In 1 mol/L hydrochloric acid, the ionic charge facing a weakly charged electrode lies within about a nanometre of it. Ion size may matter there in two ways: by keeping ion centres away from the surface, or by also correlating the ions with one another. The figure shows what each account predicts, using linear Debye theory with a Stern gap for the first and the mean-spherical approximation (MSA) for the second. Both treat the ions as equal charged hard spheres, 0.40 nm across, in water reduced to a uniform dielectric. Each profile is normalised to unit total charge.

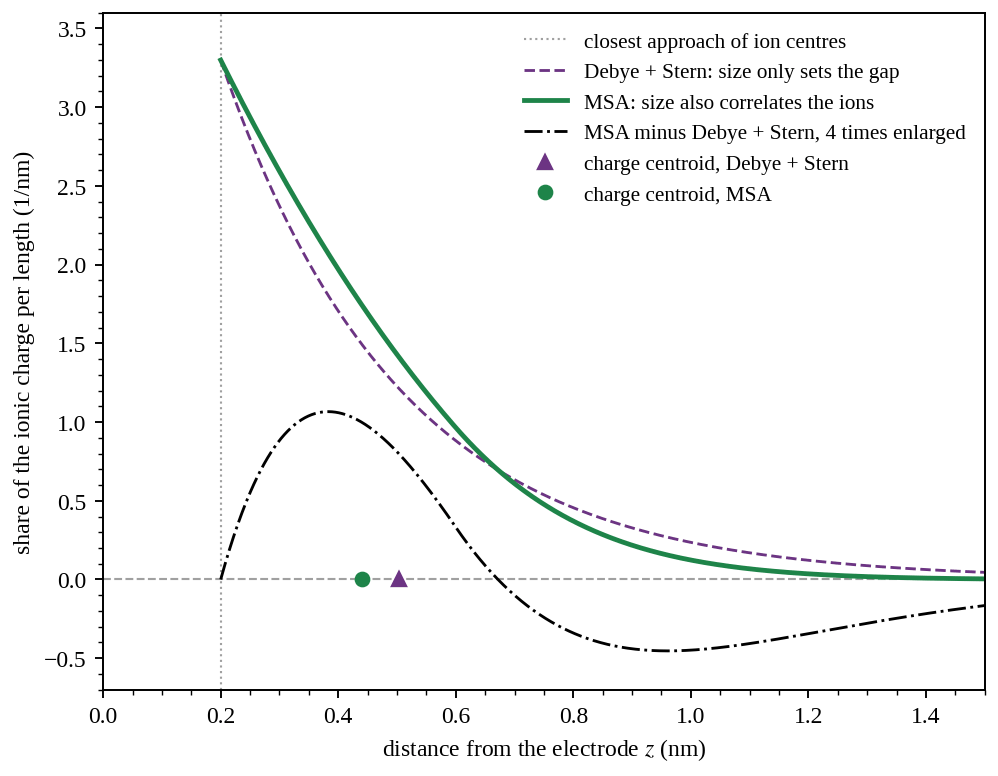

**Exercise**

You plan a Monte Carlo simulation of this same model. It will record only $F(L)$, the fraction of the ionic charge between the electrode and a plane at $z=L$.

1. Which $L$ separates the two predictions most?
2. Suppose one run gives $F$ with a standard error of 0.05, whatever the plane. How many independent runs make the predictions differ by at least three standard errors of the mean?
3. What values of $F$ would support each account?
4. Could a single measured capacitance decide instead, if the gap width were a free fitting parameter?

**Solution**

**1.** The difference in $F$ is the accumulated area between the green and purple profiles. It grows as long as green lies above purple, so the plane belongs where they cross, at $L\approx0.67$ nm. The black curve passes through zero there. Its maximum marks the best place to compare local densities, not accumulated charge.

**2.** Integrate the positive lobe of the black curve. Readings at 0.2, 0.3, 0.4, 0.5 and 0.6 nm are about 0, 0.9, 1.05, 0.8 and 0.35. With trapezoids, and a final triangle to the crossing, the area is

$$0.1\,(0.9+1.05+0.8+0.175)+\tfrac12(0.07)(0.35)\approx0.30.$$

The curve is drawn four times enlarged, so $\Delta F\approx0.08$, allowing for the chords cutting slightly below the arch. The number of runs must satisfy

$$n\ge\left(\frac{3\times0.05}{0.08}\right)^2\approx3.5,$$

so four runs are needed.

**3.** The purple profile is a normalised exponential, so its contact value equals its decay rate, about 3.3 nm⁻¹. Hence

$$F_{\rm Debye+Stern}\approx1-e^{-3.3(0.67-0.20)}\approx0.79,\qquad F_{\rm MSA}\approx0.79+0.08=0.87.$$

A mean near 0.79 supports size acting only through the gap; one near 0.87 supports added correlations. A mean far from both would call for another theory, since the MSA is itself approximate.

**4.** No. In this model the capacitance per area is the permittivity divided by the distance from electrode to charge centroid. Narrowing the Stern gap by the spacing of the two markers, about 0.06 nm, makes the capacitances equal. The simulation closes this escape because the sphere diameter, and with it the gap, is fixed in advance.